# Diffusive clearing time of an unswept dead leg

A dead leg is a branch of a gas line that is closed at one end and carries no flow. I want the time such a branch needs to give up an impurity to a clean purge stream passing its open end. I work from six premises.

- **P1.** The leg is a straight tube of length $L$, bore $d\le L$ and cross-section $A=\pi d^2/4$. The closed end is at $x=0$ and the mouth is at $x=L$.
- **P2.** The gas in the leg is ideal and at rest, at uniform and constant pressure $p$ and temperature $T$. No eddy of the purge stream enters it.
- **P3.** The impurity is dilute and obeys Fick's law with a constant diffusion coefficient $D$. I adopt this continuum description when the mean free path $\lambda$ of the impurity is below $d/100$.
- **P4.** The side wall and the closed end neither take up nor release the impurity.
- **P5.** For $t>0$ the stream holds the impurity density at zero over the plane of the mouth.
- **P6.** At $t=0$ the impurity has the uniform number density $c_0$ throughout the leg.

Problem 4 relaxes P6, and Problem 6 replaces P5 by a balance with a finite purge flow.

## Problem 1. The equation and its time scale

*Reduce the transport in the leg to one dimension, and find the combination of $t$, $L$ and $D$ on which the remaining fraction of the impurity depends.*

**Solution.** I write $c(x,t)$ for the number density of the impurity averaged over the cross-section. By P2 there is no convection, so by P3 the number of molecules crossing the plane at $x$ per unit time, toward the mouth, is $-AD\,\partial c/\partial x$. By P4 nothing leaves through the side wall. The balance for a thin slice of the tube is therefore

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}.\tag{1}$$

The closed end passes no flux, the mouth is clean, and the initial filling is uniform:

$$\frac{\partial c}{\partial x}(0,t)=0,\qquad c(L,t)=0,\qquad c(x,0)=c_0.\tag{2}$$

The quantity I follow is the mean remaining fraction,

$$f(t)=\frac{1}{c_0L}\int_0^L c(x,t)\,dx.\tag{3}$$

In the variables $c/c_0$, $x/L$ and $Dt/L^2$, equations (1) to (3) contain no parameter. Hence $f$ is a function of $Dt/L^2$ alone. The time needed to reach a prescribed fraction is $L^2/D$ multiplied by a number that depends on that fraction, and it is independent of the bore and of $c_0$.

## Problem 2. The modes of the leg

*Solve (1) and (2), and find the longest decay time.*

**Solution.** I look for solutions $X(x)\,e^{-Dk^2t}$, for which $X''=-k^2X$ with $X'(0)=0$ and $X(L)=0$. Multiplying by $X$ and integrating by parts gives

$$k^2\int_0^L X^2\,dx=\int_0^L X'^2\,dx.$$

The right side is positive, because a constant $X$ that vanishes at the mouth vanishes everywhere. So $k^2>0$ and every mode decays. The condition at the closed end selects $X=\cos kx$, and the condition at the mouth requires $\cos kL=0$. The allowed wave numbers are

$$k_j=\frac{(2j+1)\pi}{2L},\qquad j=0,1,2,\dots$$

The slowest mode fits a quarter of a wavelength into the leg. Its time constant $1/(Dk_0^2)$ is

$$\boxed{\tau=\frac{4L^2}{\pi^2D}}\tag{4}$$

and mode $j$ decays with the time constant $\tau/(2j+1)^2$. The next two modes thus have the time constants $\tau/9$ and $\tau/25$.

This is a regular Sturm–Liouville problem, so the cosines form a complete orthogonal set on the leg. Each has $\int_0^L\cos^2k_jx\,dx=L/2$. Since $\sin k_jL=(-1)^j$, the coefficients of the uniform filling are

$$a_j=\frac2L\int_0^Lc_0\cos k_jx\,dx=\frac{4c_0}{\pi}\,\frac{(-1)^j}{2j+1}.$$

Attaching to each mode its decay factor, I obtain

$$c(x,t)=\frac{4c_0}{\pi}\sum_{j=0}^\infty\frac{(-1)^j}{2j+1}\,\cos(k_jx)\,e^{-(2j+1)^2t/\tau}.\tag{5}$$

## Problem 3. The remaining fraction and the clearing time

*Find $f(t)$ and its late-time form, with a bound on the difference. Then find the time at which $f$ reaches a target $\eta<8/\pi^2$, and a time by which the density at the closed end has fallen below $\eta c_0$.*

**Solution.** The mean of $\cos k_jx$ over the leg is $2(-1)^j/[(2j+1)\pi]$. When I average (5), this sign cancels the sign of $a_j$ and every term is positive:

$$f(t)=\frac{8}{\pi^2}\sum_{j=0}^\infty\frac{e^{-(2j+1)^2t/\tau}}{(2j+1)^2}.\tag{6}$$

The sum of $1/(2j+1)^2$ is $\pi^2/8$, so $f(0)=1$ as required. The slowest mode carries the share $8/\pi^2$ = 0.811 of the initial content. Every term decreases with time, so $f$ passes through each target once.

I now factor out the first term. With $(2j+1)^2-1=4j(j+1)$,

$$f(t)=\frac{8}{\pi^2}\,e^{-t/\tau}\,[1+\varepsilon(t)],\qquad \varepsilon(t)=\sum_{j=1}^\infty\frac{e^{-4j(j+1)t/\tau}}{(2j+1)^2}.$$

For $j\ge1$ the factor $4j(j+1)$ is at least 8, and the weights $1/(2j+1)^2$ add up to $\pi^2/8-1$. Therefore

$$0<\varepsilon(t)\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.\tag{7}$$

At $t=\tau$ this bound is 7.84 × 10⁻⁵, and it goes to zero as $t$ grows. The late-time law is thus

$$\boxed{f(t)\simeq\frac{8}{\pi^2}\exp\left(-\frac{\pi^2Dt}{4L^2}\right)}\tag{8}$$

where $\simeq$ means that the ratio of the two sides tends to 1.

Setting the right side of (8) equal to $\eta$ gives what I call the clearing time,

$$t_\eta=\tau\ln\frac{8}{\pi^2\eta}.\tag{9}$$

Each further factor of ten in purity adds $\tau\ln10$ to it, which is 2.30 times $\tau$.

The full series (6) reaches $\eta$ at a time $t^*$ that satisfies $t^*=t_\eta+\tau\ln[1+\varepsilon(t^*)]$. This is later than $t_\eta$, so I may bound $\varepsilon(t^*)$ by evaluating (7) at $t_\eta$. With $\ln(1+\varepsilon)<\varepsilon$ I find

$$0<t^*-t_\eta<\tau\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\eta}{8}\right)^8.\tag{10}$$

For $\eta=1/2$, a numerical solution of (6) gives $t^*/\tau$ = 0.4854, while (9) gives $t_\eta/\tau$ = 0.4831. The difference, 0.0023, lies below the bound of 0.0049 from (10).

At the closed end all the cosines in (5) equal 1. The series then alternates with terms of decreasing size, so its first term is an upper bound:

$$c(0,t)<\frac{4c_0}{\pi}\,e^{-t/\tau}.\tag{11}$$

The same term is the late-time form of $c(0,t)$, so the ratio of the closed-end density to the mean density tends to $\pi/2$. By (11), the closed end is below $\eta c_0$ at the time $t_\eta+\tau\ln(\pi/2)$.

Well before $t=\tau$, the mean fraction $f$ and the closed-end density $c(0,t)/c_0$, plotted on a logarithmic scale against $t/\tau$, settle onto parallel straight lines a factor $\pi/2$ apart. The mean falls at once and approaches the late-time law (8) from above, while the closed end first stays near $c_0$ and approaches the bound (11) from below. In these variables the curves are the same for every $L$, $D$ and $c_0$.

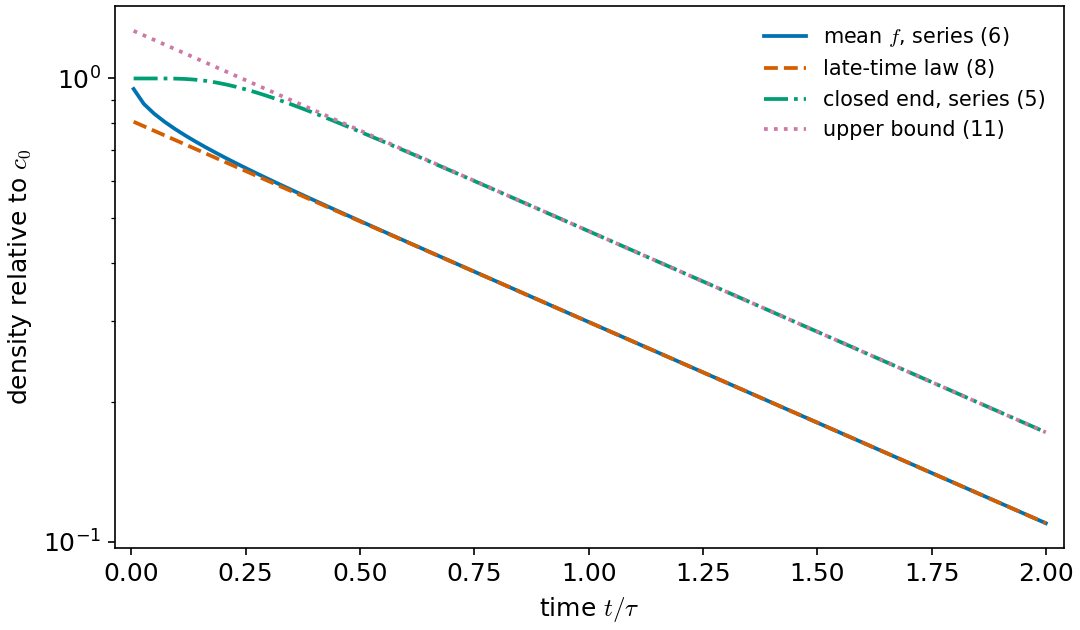

## Problem 4. Another filling, and a check without modes

*(a) Show that the final time constant is $\tau$ for any non-negative, square-integrable initial profile $c_{\rm i}(x)$ with a non-zero content. (b) For the uniform filling, find the mean time a molecule stays in the leg, both without the series and with it.*

**Solution.** (a) The modes are fixed by the equation and the boundary conditions, so a new filling changes the coefficients and leaves the decay times as they are. The coefficient of the slowest mode becomes

$$a_0=\frac2L\int_0^Lc_{\rm i}(x)\cos\frac{\pi x}{2L}\,dx.$$

The cosine is positive for $0\le x<L$, so $a_0>0$ and the slowest mode is present. The other coefficients are bounded, by Bessel's inequality, and their modes decay at least nine times as fast. I normalise $f$ to the initial content and use the mean $2/\pi$ of the slowest cosine:

$$f(t)\simeq C\,e^{-t/\tau},\qquad C=\frac4\pi\,\frac{\int_0^Lc_{\rm i}\cos(\pi x/2L)\,dx}{\int_0^Lc_{\rm i}\,dx}.$$

The quotient of integrals is a weighted mean of the cosine, so $0<C<4/\pi$. The uniform filling gives back $C=8/\pi^2$. The time constant $\tau$ therefore belongs to the leg and the gas, while the prefactor in (8) belongs to P6.

(b) The fraction of molecules that leave between $t$ and $t+dt$ is $-f'(t)\,dt$. An integration by parts gives the mean stay as $\bar t=\int_0^\infty f\,dt$. I define $w(x)=\int_0^\infty c(x,t)\,dt$ and integrate (1) over all time. This yields $Dw''=-c_0$, with $w'(0)=0$ and $w(L)=0$. Hence

$$w=\frac{c_0\,(L^2-x^2)}{2D},\qquad \bar t=\frac{1}{c_0L}\int_0^Lw\,dx=\frac{L^2}{3D}.$$

Integrating (6) term by term instead, and using the sum $\pi^4/96$ of $1/(2j+1)^4$, I get

$$\bar t=\frac{8}{\pi^2}\cdot\frac{\pi^4}{96}\,\tau=\frac{\pi^2}{12}\,\tau.$$

With (4) this is again $L^2/(3D)$. The two routes agree, which checks the factor $4/\pi^2$ in $\tau$.

## Problem 5. The dependence on pressure

*Find $D$ for a dilute impurity in a hard-sphere gas. Deduce how the clearing time depends on pressure, and find the lowest pressure that P3 admits.*

**Solution.** The impurity has molecular mass $m_1$. The carrier has mass $m_2$ and number density $n=p/(k_BT)$, where $k_B$ is Boltzmann's constant. The reduced mass is $\mu=m_1m_2/(m_1+m_2)$, and two unlike spheres touch when their centres are a distance $\sigma$ apart. My model has three further premises: collisions are binary, the carrier has a Maxwell distribution at rest, and the impurity has a Maxwell distribution at the same temperature, shifted by a steady drift velocity $\mathbf u$. I work to first order in $\mathbf u$.

An impurity molecule with relative velocity $\mathbf g$ collides at the rate $n\pi\sigma^2g$. Hard spheres scatter isotropically in the centre-of-mass frame, so it loses on average the momentum $\mu\mathbf g$ per collision. The mean force on one molecule is

$$\mathbf F=-n\pi\sigma^2\mu\,\langle g\,\mathbf g\rangle.$$

The relative velocity has a Maxwell distribution of mass $\mu$ centred on $\mathbf u$. To first order this is the centred distribution multiplied by $1+\mu\,\mathbf g\cdot\mathbf u/(k_BT)$. I denote averages over the centred distribution by the index 0. Its mean speed is $\bar g=\sqrt{8k_BT/(\pi\mu)}$, and its third moment is $\langle g^3\rangle_0=4k_BT\bar g/\mu$. The average over directions supplies a factor $1/3$, so

$$\langle g\,\mathbf g\rangle=\frac{\mu\,\langle g^3\rangle_0}{3k_BT}\,\mathbf u=\frac43\,\bar g\,\mathbf u.$$

In steady drift this friction balances the gradient of the partial pressure $ck_BT$:

$$-k_BT\,\frac{\partial c}{\partial x}=\frac43\,n\pi\sigma^2\mu\,\bar g\;cu.$$

The flux is $cu$, so this is Fick's law with

$$D=\frac{3k_BT}{4n\pi\sigma^2\mu\,\bar g}=\frac{3k_BT}{8p\,\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu}}.\tag{12}$$

Inserting (12) in (4) gives

$$\boxed{\tau=\frac{32\,\sigma^2\,p\,L^2}{3\pi^2k_BT}\sqrt{\frac{2\pi\mu}{k_BT}}}\tag{13}$$

At fixed temperature, $\tau$ is proportional to $pL^2$. The factor $p$ enters because the friction on each impurity molecule is proportional to the density of the carrier. Since $f$ depends on $Dt/L^2$ alone, the time to reach any fixed fraction is proportional to pressure too.

I define the mean free path as the mean speed of the impurity, $\bar g\sqrt{\mu/m_1}$, divided by its mean collision rate $n\pi\sigma^2\bar g$. The condition $\lambda<d/100$ of P3 then becomes a lower limit on the pressure:

$$\lambda=\frac{k_BT}{\pi\sigma^2p}\sqrt{\frac{\mu}{m_1}},\qquad p>p_{\min}=\frac{100\,k_BT}{\pi\sigma^2d}\sqrt{\frac{\mu}{m_1}}.\tag{14}$$

I use (13) in this range.

## Problem 6. A finite purge flow

*Replace P5 by a perfectly mixed junction that stores no gas. Clean gas enters it at the volume rate $Q$, measured at $p$ and $T$, and leaves with the impurity density $c(L,t)$ of the mouth. How does the final time constant depend on $Q$, and how does the outgoing stream compare with the content of the leg?*

**Solution.** The stream carries away what diffuses out of the leg:

$$Q\,c(L,t)=-AD\,\frac{\partial c}{\partial x}(L,t).$$

The closed end still selects cosines, which I write as $\cos(zx/L)$. The new condition at the mouth reads

$$z\tan z=B,\qquad B=\frac{QL}{AD}.\tag{15}$$

The function $z\tan z$ rises from zero to infinity between $0$ and $\pi/2$, so the smallest positive root lies in that interval. From here on $z$ denotes this root. The final time constant is $\tau_Q=L^2/(Dz^2)$.

To bound it, I rewrite (15) as $z=\pi/2-\arctan(z/B)$. Since $0<\arctan(z/B)<z/B$, the root lies between $(\pi/2)/(1+1/B)$ and $\pi/2$. Therefore

$$\tau<\tau_Q<\tau\left(1+\frac1B\right)^2.\tag{16}$$

Premise P5 is the limit $B\to\infty$. As long as P2 holds, no purge flow brings the final time constant below $\tau$. At a fixed molar flow and temperature, both $Q$ and $D$ are proportional to $1/p$, so $B$ does not depend on pressure and $\tau_Q$ is proportional to $p$ as well.

The modes are again orthogonal. Projecting the uniform filling on the slowest one gives the coefficient $2c_0\sin z/(z+\sin z\cos z)$, and the mean of that mode over the leg is $(\sin z)/z$. Thus

$$f(t)\simeq C_Q\,e^{-t/\tau_Q},\qquad C_Q=\frac{2\sin^2z}{z\,(z+\sin z\cos z)},\tag{17}$$

which returns to (8) as $z\to\pi/2$. In the slowest mode, the mean density in the leg and the density in the outgoing stream stand in the ratio

$$\frac{c_0f(t)}{c(L,t)}\simeq\frac{\tan z}{z}=\frac{B}{z^2}.\tag{18}$$

This ratio exceeds $4B/\pi^2$, so it grows without limit as the purge flow is raised.

## Problem 7. Water vapour in a valve branch of an argon line

*An argon line runs at 300 K and 200 kPa. A branch of length 10 cm and bore 4 mm ends at a closed valve. It initially holds water vapour at the uniform mole fraction 0.001. Dry argon passes the mouth at 10 cm³/s, measured at line conditions. Wall adsorption is left out, as in P4. Treat water and argon as hard spheres of masses 18 amu and 40 amu, with an assumed collision distance $\sigma$ = 0.3 nm.*

*(a) Find the final time constant. (b) Find the time to reach a mean mole fraction of 1 × 10⁻⁹. (c) Find the effect of the finite purge flow. (d) Compare other lengths and a lower pressure, and find the length or the pressure at which the target is met in 600 s.*

**Solution.** All the values below rest on the assumed $\sigma$ and are those of the model gas in a branch with non-adsorbing walls.

(a) The reduced mass is 12.4 amu. From (14) the mean free path is 60.8 nm and $p_{\min}$ = 304 Pa, so the line pressure lies in the range of P3. Equations (12) and (4) give

$D$ = 0.154 cm²/s and $\tau$ = 263 s.

(b) The gas density is uniform and constant, so the mole fraction is proportional to $c$. The target fraction is the ratio of the two mole fractions, $\eta$ = 1 × 10⁻⁶. By (9) the branch needs 13.6 time constants, that is

$t_\eta$ = 3570 s, or 59.6 minutes.

The bound (10) puts the root of the full series less than a microsecond later. By (11), the gas at the valve itself is below the target after a further 119 s. Each additional factor of ten in dryness costs 605 s.

(c) The flow parameter of (15) is $B$ = 5160. Solving for $z$ gives $\tau_Q/\tau-1$ = 3.88 × 10⁻⁴. The clearing time from (17), $\tau_Q\ln(C_Q/\eta)$, is longer than $t_\eta$ by 1.4 s. That is the time I would gain by raising the purge flow without limit.

The late-time ratio (18) is 2090. In the slowest mode, an outgoing stream that has reached the target mole fraction therefore belongs to a branch whose mean mole fraction is still 2.09 × 10⁻⁶. A stream at the target does not imply a branch at the target.

(d) I return to P5 and apply (13) and (9) with the same $\eta$. The lower pressure, 20 kPa, is also above $p_{\min}$.

| $L$ (cm) | $\tau$ at 200 kPa (s) | $t_\eta$ at 200 kPa (min) | $\tau$ at 20 kPa (s) | $t_\eta$ at 20 kPa (min) |
|---|---|---|---|---|
| 5 | 65.7 | 14.9 | 6.57 | 1.49 |
| 10 | 263 | 59.6 | 26.3 | 5.96 |
| 20 | 1050 | 238 | 105 | 23.8 |

For an allowed time $t_a$, I solve (9) once for the length at the line pressure and once for the pressure at the original length:

$$L_a=\frac\pi2\sqrt{\frac{Dt_a}{\ln[8/(\pi^2\eta)]}},\qquad p_a=p\,\frac{t_a}{t_\eta}.$$

With $t_a$ = 600 s these give $L_a$ = 4.10 cm, which exceeds the bore as P1 requires, and $p_a$ = 33.6 kPa, which exceeds $p_{\min}$. The model branch, which takes 59.6 minutes to clear as it stands, meets the allowed time if I shorten it to 4.10 cm or purge it at 33.6 kPa.